# Root-exponential convergence of even-tempered Gaussians for the 2p state

**Problem.** The 2p state of a one-electron atom is approximated by linear variation in $N$ Gaussians of p type whose exponents form a geometric progression with ratio $\beta$. Derive an upper bound on the energy error, find the dependence of $\beta$ on $N$ that makes the bound decay fastest, and evaluate the result for hydrogen.

## Premises and conventions

1. The electron is nonrelativistic and spinless and moves about a fixed point nucleus of charge $Z>0$. In atomic units (lengths in bohr, energies in hartree) the Hamiltonian is $H=-\tfrac12\nabla^2-Z/r$.

2. The basis is even-tempered. It consists of the functions $z\,e^{-\alpha_j r^2}$ with
$$\alpha_j=\alpha_1\beta^{\,j-1},\qquad j=1,\dots,N,\qquad \beta>1 .$$
The step in the logarithm of the exponent is $h=\ln\beta$.

3. $E_N$ is the minimum of the Rayleigh quotient of $H$ over all real linear combinations of the basis functions.

4. The scaled radius $\rho$ and the two labels $t$ and $s$ of an exponent $\alpha$ are
$$\kappa=\frac Z2,\qquad \rho=\kappa r,\qquad t=\frac{\kappa^2}{4\alpha},\qquad s=-\ln t .$$
Thus $e^{-\alpha r^2}=e^{-\rho^2/4t}$, and $s$ differs from $\ln\alpha$ by a constant. The basis corresponds to the equidistant points $s_j=s_1+(j-1)h$, or $t_j=t_1e^{-(j-1)h}$. Large $t$ means a diffuse Gaussian and small $t$ a tight one.

5. A basis is called admissible if $0<h\le\pi^2/2$ and $t_1\ge2$. The bounds below are derived for admissible bases.

Three Gaussian integrals, valid for $p>0$, are used:
$$\int_0^\infty\!\rho^3e^{-p\rho^2}d\rho=\frac1{2p^2},\qquad \int_0^\infty\!\rho^4e^{-p\rho^2}d\rho=\frac{3\sqrt\pi}{8p^{5/2}},\qquad \int_0^\infty\!\rho^6e^{-p\rho^2}d\rho=\frac{15\sqrt\pi}{16p^{7/2}} .\tag{1}$$

## Step 1. The radial problem and the variational principle

Every trial function has the form $\psi=z f(\rho)$. Since $\nabla z\cdot\nabla f=\kappa^2 z f'/\rho$, where the prime denotes $d/d\rho$, the product rule gives $\nabla^2\psi=\kappa^2z\,(f''+4f'/\rho)$. The potential is $-Z/r=-2\kappa^2/\rho$. With $E_{2p}=-\kappa^2/2=-Z^2/8$ it follows that
$$(H-E_{2p})\,\psi=\frac{\kappa^2}{2}\,z\left[-\frac{(\rho^4f')'}{\rho^4}-\frac4\rho f+f\right].\tag{2}$$
For $f=e^{-\rho}$ the bracket is $(-1+4/\rho-4/\rho+1)e^{-\rho}=0$. Hence $z\,e^{-Zr/2}$ is an eigenfunction with energy $E_{2p}$; it is the 2p state.

After integration over angles, $z^2\,d^3r$ is a constant times $\rho^4d\rho$. Define accordingly two norms,
$$\|f\|_0^2=\int_0^\infty\rho^4|f|^2d\rho,\qquad \|f\|_1^2=\int_0^\infty\rho^4\left(|f'|^2+|f|^2\right)d\rho .$$
They satisfy $\|f\|_0\le\|f\|_1$. For the eigenfunction, $\|e^{-\rho}\|_0^2=4!/2^5=3/4$ and $\|e^{-\rho}\|_1^2=3/2$.

Let $f$ be a real finite combination of Gaussians and $e^{-\rho}$, so that the boundary terms vanish in the partial integrations that follow. Multiply (2) by $\psi$, integrate, and divide by $|E_{2p}|$ times the squared norm of $\psi$. The relative error of the Rayleigh quotient $E[f]$ is
$$\varepsilon[f]=\frac{E[f]-E_{2p}}{|E_{2p}|}=\frac{q[f]}{\|f\|_0^2},\qquad q[f]=\|f\|_1^2-4\int_0^\infty\rho^3f^2d\rho .\tag{3}$$
Partial integration gives $\int_0^\infty2\rho^4ff'\,d\rho=-4\int_0^\infty\rho^3f^2d\rho$. The Coulomb term therefore completes a square:
$$q[f]=\int_0^\infty\rho^4\,(f'+f)^2\,d\rho\ \ge0 .\tag{4}$$
Although 2p is an excited state, no trial function of this symmetry has an energy below $E_{2p}$. Write $\varepsilon_N=(E_N-E_{2p})/|E_{2p}|$. By (4) and premise 3, any nonzero combination $f$ of the $N$ Gaussians gives
$$0\le\varepsilon_N\le\varepsilon[f].\tag{5}$$
To bound $\varepsilon_N$ it is thus sufficient to construct one good combination.

## Step 2. The energy error is quadratic in the error of the function

Put $f=e^{-\rho}+\delta$. The operator $d/d\rho+1$ annihilates $e^{-\rho}$, so (4) gives $q[f]=q[\delta]$. The Coulomb term in (3) is not positive, so $q[\delta]\le\|\delta\|_1^2$.

For the denominator, the triangle inequality gives $\|f\|_0\ge\sqrt3/2-\|\delta\|_0\ge\sqrt3/2-\|\delta\|_1$. Consequently, if $\|\delta\|_1\le\eta<\sqrt3/2$, then
$$\varepsilon[f]\le\frac{\eta^2}{\left(\sqrt3/2-\eta\right)^2} .\tag{6}$$
The task is now to approximate $e^{-\rho}$ by Gaussians in the norm $\|\cdot\|_1$.

## Step 3. The exponential as an integral over the logarithm of the exponent

Consider, for $\rho\ge0$,
$$J(\rho)=\frac1{\sqrt\pi}\int_0^\infty t^{-1/2}\,e^{-t-\rho^2/4t}\,dt .$$
By dominated convergence $J$ is continuous, and $J(0)=\Gamma(1/2)/\sqrt\pi=1$. For $\rho>0$, differentiation under the integral sign gives
$$J'(\rho)=-\frac{\rho}{2\sqrt\pi}\int_0^\infty t^{-3/2}\,e^{-t-\rho^2/4t}\,dt .$$
The substitution $t=\rho^2/4v$ interchanges the two terms in the exponent and turns $t^{-3/2}|dt|$ into $(2/\rho)\,v^{-1/2}dv$. Hence $J'=-J$, and $J=e^{-\rho}$. Changing the variable to $s=-\ln t$, with $|dt|=t\,ds$, yields
$$e^{-\rho}=\int_{-\infty}^{\infty}G(s,\rho)\,ds,\qquad G(s,\rho)=\sqrt{\frac t\pi}\;e^{-t}\,e^{-\rho^2/4t},\qquad t=e^{-s}.\tag{7}$$

At fixed $s$, the integrand is a Gaussian in $\rho$. Apply the trapezoid rule with step $h$ on the whole line, continuing the points $s_j$ to all integers $j$, and then keep $N$ terms:
$$f_\infty=h\sum_{j=-\infty}^{\infty}G(s_j,\rho),\qquad f_N=h\sum_{j=1}^{N}G(s_j,\rho).\tag{8}$$
The function $zf_N$ lies in the span of the even-tempered basis, so $f_N$ may be used in (5). By the triangle inequality its error has three parts:
$$\|f_N-e^{-\rho}\|_1\le\|f_\infty-e^{-\rho}\|_1+h\sum_{j>N}\|G(s_j,\cdot)\|_1+h\sum_{j<1}\|G(s_j,\cdot)\|_1 .\tag{9}$$
They are the discretisation error, the error from omitting tight Gaussians, and the error from omitting diffuse Gaussians.

## Step 4. The scalar product of two integrands

All three parts follow from the scalar product that belongs to $\|\cdot\|_1$. Take two members of the family (7), with labels $t$ and $\tau$, and put $\sigma=t+\tau$. The product of their Gaussians is $e^{-p\rho^2}$ with $p=\sigma/(4t\tau)$. Since $\partial_\rho G=-(\rho/2t)\,G$, the product of the derivatives has the extra factor $\rho^2/(4t\tau)$. With (1), the scalar product is
$$K(t,\tau)=\frac{\sqrt{t\tau}}{\pi}\,e^{-\sigma}\left[\frac{1}{4t\tau}\,\frac{15\sqrt\pi}{16p^{7/2}}+\frac{3\sqrt\pi}{8p^{5/2}}\right]=\frac6{\sqrt\pi}\,\frac{(t\tau)^3}{\sigma^{7/2}}\,(5+2\sigma)\,e^{-\sigma}.\tag{10}$$
Setting $\tau=t$ and taking the square root gives the norm of one integrand:
$$g(t)=\|G(s,\cdot)\|_1=\lambda\,t^{5/4}\sqrt{5+4t}\;e^{-t},\qquad \lambda=\left(\frac{3}{4\sqrt{2\pi}}\right)^{1/2}.\tag{11}$$
The integral $\int g\,ds=\int_0^\infty g\,dt/t$ is finite. By the Cauchy–Schwarz inequality and Fubini's theorem, integrations over $s$ and over $\rho$ may therefore be interchanged in the next step.

## Step 5. The discretisation error

For fixed $\rho>0$, the function $G$ and all its derivatives with respect to $s$ decay faster than any power of $|s|$ in both directions. The Poisson summation formula therefore applies:
$$f_\infty=\sum_{m=-\infty}^{\infty}e^{imks_1}F(mk,\rho),\qquad k=\frac{2\pi}{h},\qquad F(\omega,\rho)=\int_{-\infty}^{\infty}G(s,\rho)\,e^{-i\omega s}\,ds .\tag{12}$$
By (7), the term $m=0$ is $e^{-\rho}$. The other terms make up the discretisation error.

Let $\nu(\omega)=\|F(\omega,\cdot)\|_1$. Because $G$ is real, $\nu$ is even. Using $e^{-i\omega s}=t^{i\omega}$ and (10),
$$\nu(\omega)^2=\int_0^\infty\!\!\int_0^\infty K(t,\tau)\left(\frac t\tau\right)^{i\omega}\frac{dt\,d\tau}{t\,\tau}.$$
Substitute $t=\sigma u$ and $\tau=\sigma(1-u)$, with $dt\,d\tau=\sigma\,d\sigma\,du$. The double integral factorises:
$$\nu(\omega)^2=\frac6{\sqrt\pi}\int_0^\infty \sigma^{3/2}(5+2\sigma)\,e^{-\sigma}d\sigma\int_0^1u^{2+i\omega}(1-u)^{2-i\omega}du .$$
The first integral is $5\,\Gamma(5/2)+2\,\Gamma(7/2)=15\sqrt\pi/2$. The second is Euler's beta integral, equal to $|\Gamma(3+i\omega)|^2/5!$. The recurrence and reflection formulas of the gamma function give
$$|\Gamma(3+i\omega)|^2=(4+\omega^2)(1+\omega^2)\,\frac{\pi\omega}{\sinh\pi\omega}.$$
Collecting the factors,
$$\nu(\omega)^2=\frac{3\pi}{8}\,\frac{\omega\,(1+\omega^2)(4+\omega^2)}{\sinh\pi\omega}.\tag{13}$$
The limit $\omega\to0$ is $3/2$, the value of $\|e^{-\rho}\|_1^2$ found in Step 1.

It remains to sum over $m$. For $m\ge1$, replacing $k$ by $mk$ multiplies the polynomial in (13) by at most $m^5$, while $\sinh m\pi k\ge e^{(m-1)\pi k}\sinh\pi k$. Since $m\le2^{m-1}$ and $\pi k/2=\pi^2/h$,
$$\nu(mk)\le m^{5/2}e^{-(m-1)\pi k/2}\,\nu(k)\le\left(2^{5/2}e^{-\pi^2/h}\right)^{m-1}\nu(k).$$
For an admissible basis $\pi^2/h\ge2$, and $2^{5/2}<e^2$, so the geometric series converges. Adding the terms of positive and negative $m$ in (12) gives
$$\|f_\infty-e^{-\rho}\|_1\le D,\qquad D=\frac{2\,\nu(2\pi/h)}{1-2^{5/2}e^{-\pi^2/h}} .\tag{14}$$
For large $k$, (13) gives $\nu(k)^2=(3\pi/4)\,k^5e^{-\pi k}\,[1+O(k^{-2})]$. Therefore, as $h\to0$,
$$D=\sqrt{3\pi}\left(\frac{2\pi}{h}\right)^{5/2}e^{-\pi^2/h}\left[1+O(h^2)\right].\tag{15}$$

Equation (12) is a Fourier series in $s_1$ with period $h$. By Parseval's theorem, the mean of $\|f_\infty-e^{-\rho}\|_1^2$ over one period is $2\sum_{m\ge1}\nu(mk)^2$, which is at least $2\nu(k)^2$. The constant $\pi^2$ in the exponent of (15) thus cannot be raised in a bound on the discretisation error that holds for every position of the grid.

## Step 6. The two cutoff errors

**Tight end.** The inequality $1+x\le e^x$ gives $\sqrt{5+4t}\le\sqrt5\,e^{2t/5}$, so (11) implies $g(t)\le\sqrt5\,\lambda\,t^{5/4}$. The omitted points are $t_Ne^{-nh}$ with $n\ge1$, and the geometric series sums to
$$h\sum_{j>N}g(t_j)\le\sqrt5\,\lambda\,t_N^{5/4}\,\frac{h}{e^{5h/4}-1}.$$
Now use $e^{5h/4}-1\ge5h/4$ and $t_N=t_1e^{-(N-1)h}$:
$$h\sum_{j>N}g(t_j)\le U,\qquad U=\frac{4\lambda}{\sqrt5}\,t_1^{5/4}\,e^{-5(N-1)h/4}.\tag{16}$$
The power $5/4$ is the sum of $1/2$, from the weight $\sqrt t$ in (7), and $3/4$, from the norm of the derivative of the Gaussian with the p-state measure $\rho^4d\rho$.

**Diffuse end.** From (11),
$$\frac{d\ln g}{dt}=\frac5{4t}+\frac2{5+4t}-1<\frac7{4t}-1 .$$
Hence $g$ decreases for $t\ge2$, a range that contains $t_1$ and all omitted points $t_j>t_1$. Each interval from $t_{j+1}$ to $t_j$ has length $h$ in the measure $dt/t$, and on it $g(t)\ge g(t_j)$. The sum $h\sum_{j<1}g(t_j)$ is therefore at most $\int_{t_1}^\infty g\,dt/t$.

In the same range the logarithmic derivative of $g/t$ is less than $3/(4t)-1$, which is less than $-1/2$. Thus $g(t)/t\le[g(t_1)/t_1]\,e^{-(t-t_1)/2}$, and integration gives
$$h\sum_{j<1}g(t_j)\le L,\qquad L=\frac{2}{t_1}\,g(t_1)=2\lambda\,t_1^{1/4}\sqrt{5+4t_1}\;e^{-t_1}.\tag{17}$$

Inserting (14), (16) and (17) in (9) shows that every admissible basis satisfies
$$\|f_N-e^{-\rho}\|_1\le\eta,\qquad \eta=D+U+L .\tag{18}$$

## Step 7. Balancing the errors

At fixed $N$ and $t_1$, a smaller step lowers the discretisation factor $e^{-a/h}$ but shortens the range of exponents and raises the cutoff factor $e^{-bNh}$. By (15) and (16) the two constants are
$$a=\pi^2,\qquad b=\frac54 .$$

First find the fastest decay that $\eta$ can have. Equation (13) implies $\nu(k)^2>(3\pi/4)\,k^5e^{-\pi k}$, and an admissible basis has $k\ge4/\pi>1$, so $D>e^{-a/h}$. It also has $t_1\ge2$, and $(4\lambda/\sqrt5)\,2^{5/4}$ equals 2.33, which exceeds 1, so $U>e^{-bNh}$. The smaller of two positive numbers is at most their geometric mean. Therefore
$$\eta>\exp\left[-\min\left(\frac ah,\;bNh\right)\right]\ge\exp\left(-\sqrt{abN}\right).\tag{19}$$
The second inequality becomes an equality when $a/h=bNh$, that is, at
$$h=\sqrt{\frac{a}{bN}}=\frac{2\pi}{\sqrt{5N}}.\tag{20}$$
If this step is multiplied by a fixed factor $\theta\ne1$, the minimum in (19) is multiplied by $\min(\theta,1/\theta)<1$.

Next show that the step (20) attains the exponent $\sqrt{abN}$. Choose the diffuse end so that the factor $e^{-t_1}$ in (17) equals the discretisation factor:
$$t_1=\frac{\pi^2}{h}=\frac\pi2\sqrt{5N}.\tag{21}$$
Since $\pi\sqrt5/2>2$, the basis defined by (20) and (21) is admissible for every $N\ge1$. For it $k=\sqrt{5N}$, and the three errors share one exponential factor:
$$D=\sqrt{3\pi}\;k^{5/2}\,e^{-\pi k/2}\left[1+O(k^{-2})\right],$$
$$U=\frac{4\lambda}{\sqrt5}\left(\frac{\pi k}2\right)^{5/4}e^{5\pi/(2k)}\,e^{-\pi k/2},$$
$$L=2\lambda\left(\frac{\pi k}2\right)^{1/4}\sqrt{5+2\pi k}\;e^{-\pi k/2}.$$
The ratios are $U/D=O(k^{-5/4})$ and $L/D=O(k^{-7/4})$. As $N\to\infty$,
$$\eta=\sqrt{3\pi}\,(5N)^{5/4}\exp\left(-\frac\pi2\sqrt{5N}\right)\left[1+O(N^{-5/8})\right].\tag{22}$$
The exponent is $\sqrt{abN}$, the limit set by (19). In this sense (20) is the optimal step for the bound.

## Step 8. Result

By (22), $\eta$ tends to zero, so the condition $\eta<\sqrt3/2$ of Step 2 holds for all sufficiently large $N$. Convert (20) and (21) back to exponents by premise 4:
$$\boxed{\;\ln\beta=\frac{2\pi}{\sqrt{5N}},\qquad \alpha_1=\frac{Z^2}{8\pi\sqrt{5N}}\;}\tag{23}$$
For this basis, and whenever $\eta<\sqrt3/2$, equations (5), (6) and (18) give
$$0\le\varepsilon_N\le\varepsilon[f_N]\le B_N,\qquad B_N=\frac{\eta^2}{\left(\sqrt3/2-\eta\right)^2}.\tag{24}$$
Squaring (22) and dividing by $3/4$ gives $B_N=4\pi(5N)^{5/2}e^{-\pi\sqrt{5N}}\,[1+O(N^{-5/8})]$. Multiplication by $|E_{2p}|=Z^2/8$ yields, under premises 1 to 4,
$$\boxed{\;0\le E_N-E_{2p}\le\frac{\pi Z^2}{2}\,(5N)^{5/2}\,e^{-\pi\sqrt{5N}}\left[1+O(N^{-5/8})\right]\;}\tag{25}$$

Three consequences follow.

- The power of $N$ can be absorbed by lowering the constant in the exponent, so $E_N-E_{2p}=O(e^{-c\sqrt N})$ for every $c<\pi\sqrt5$. The convergence is at least root-exponential.
- The basis (23) becomes denser and wider at the same time: $\beta\to1$, $\alpha_1\to0$, and $\alpha_N=\alpha_1e^{2\pi(N-1)/\sqrt{5N}}\to\infty$.
- Solving $B_N=\epsilon$ for $N$ shows that a relative accuracy $\epsilon$ is guaranteed by a basis whose size is asymptotic to $(\ln\epsilon)^2/(5\pi^2)$ as $\epsilon\to0$.

## Numerical illustration: hydrogen 2p

Take $Z$ = 1, so that $\kappa=1/2$ and $E_{2p}$ = −0.125 hartree. Let $\chi_j$ be the Gaussian $e^{-\rho^2/4t_j}$ normalised to $\|\chi_j\|_0=1$. For $f=\sum_jd_j\chi_j$, equation (3) becomes
$$\varepsilon[f]=\frac{d^{\mathsf T}Q\,d}{d^{\mathsf T}S\,d}.$$
The integrals (1), with $p=(t_i+t_j)/(4t_it_j)$, give
$$S_{ij}=\left(\frac{2\sqrt{t_it_j}}{t_i+t_j}\right)^{5/2},\qquad Q_{ij}=S_{ij}\left[1+\frac{5}{2(t_i+t_j)}-\frac{8}{3\sqrt\pi}\sqrt{\frac{t_i+t_j}{t_it_j}}\right].\tag{26}$$
The three terms in the bracket come from the shift by $E_{2p}$, the kinetic energy and the Coulomb attraction.

Gaussians with distinct exponents are linearly independent, so $S$ is positive definite. The minimum $\varepsilon_N$ of the quotient is then the lowest eigenvalue of $Qd=\varepsilon Sd$.

The trapezoid function $f_N$ has fixed coefficients. Its weights in (7) are proportional to $t_j^{1/2}e^{-t_j}$, and the norm $\|e^{-\rho^2/4t_j}\|_0$ is proportional to $t_j^{5/4}$. Thus $\varepsilon[f_N]$ is the quotient at $d_j=t_j^{7/4}e^{-t_j}$.

The table uses the basis (23), with exponents in bohr$^{-2}$. The bound $B_N$ is evaluated from (24) with $D$, $U$ and $L$ from (14), (16) and (17).

| $N$ | $\beta$ | $\alpha_1$ | $\alpha_N$ | $\varepsilon_N$ | $\varepsilon[f_N]$ | $B_N$ |
|---|---|---|---|---|---|---|
| 4 | 4.08 | 0.00890 | 0.602 | 0.0035 | 0.0061 | 0.087 |
| 8 | 2.70 | 0.00629 | 6.59 | 9.2 × 10⁻⁵ | 1.1 × 10⁻⁴ | 5.3 × 10⁻⁴ |
| 12 | 2.25 | 0.00514 | 38.5 | 2.1 × 10⁻⁶ | 3.8 × 10⁻⁶ | 1.4 × 10⁻⁵ |
| 16 | 2.02 | 0.00445 | 168 | 1.4 × 10⁻⁷ | 1.8 × 10⁻⁷ | 5.9 × 10⁻⁷ |

In each row $\eta<\sqrt3/2$, and the three errors stand in the order required by (24).

The relative energy error for the basis (23) is plotted on a logarithmic scale against $\sqrt N$, so that a pure root-exponential decay would be a straight line. The tabulated values of $\varepsilon_N$ and $\varepsilon[f_N]$ fall nearly along such a line and stay below the bound $B_N$, which at $N$ = 16 exceeds $\varepsilon_N$ by a factor of 4.1. The bound approaches its leading term $4\pi(5N)^{5/2}e^{-\pi\sqrt{5N}}$ from above: their ratio drops from 4.9 at $N$ = 4 to 1.3 at $N$ = 16.

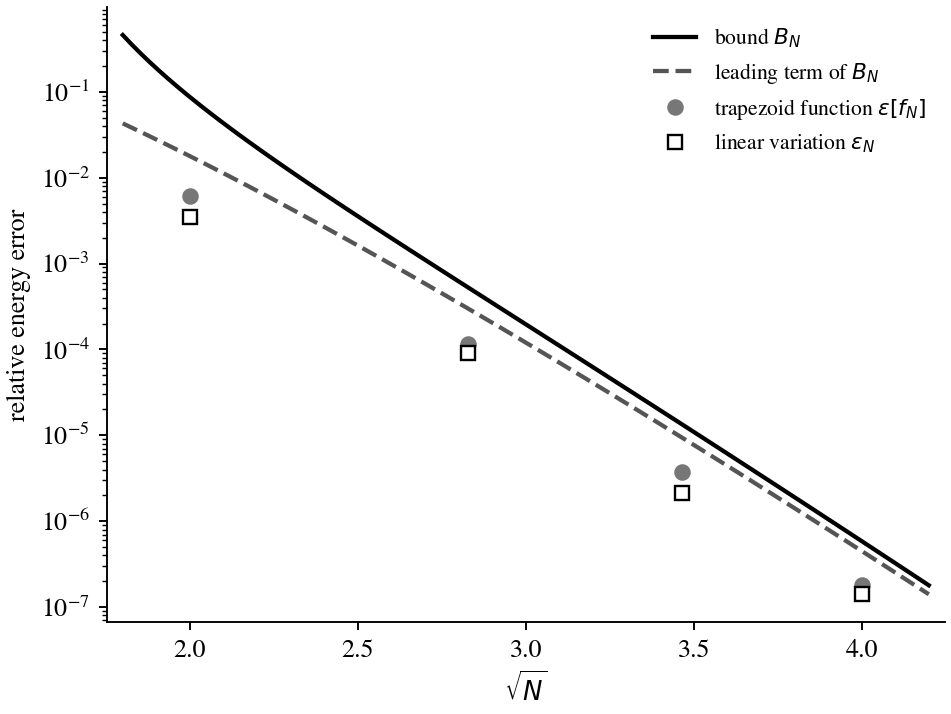

From $N$ = 4 to $N$ = 16, the leading term of (25) falls by the factor $e^{2\pi\sqrt5}/2^5$, which is 3.9 × 10⁴. Over the same range the error of the trapezoid function falls by a factor of 3.4 × 10⁴, and the error of the linear variation by a factor of 2.4 × 10⁴. With 16 even-tempered p Gaussians the variational energy lies 1.8 × 10⁻⁸ hartree above the hydrogen 2p level, within the bound of 7.3 × 10⁻⁸ hartree given by (24).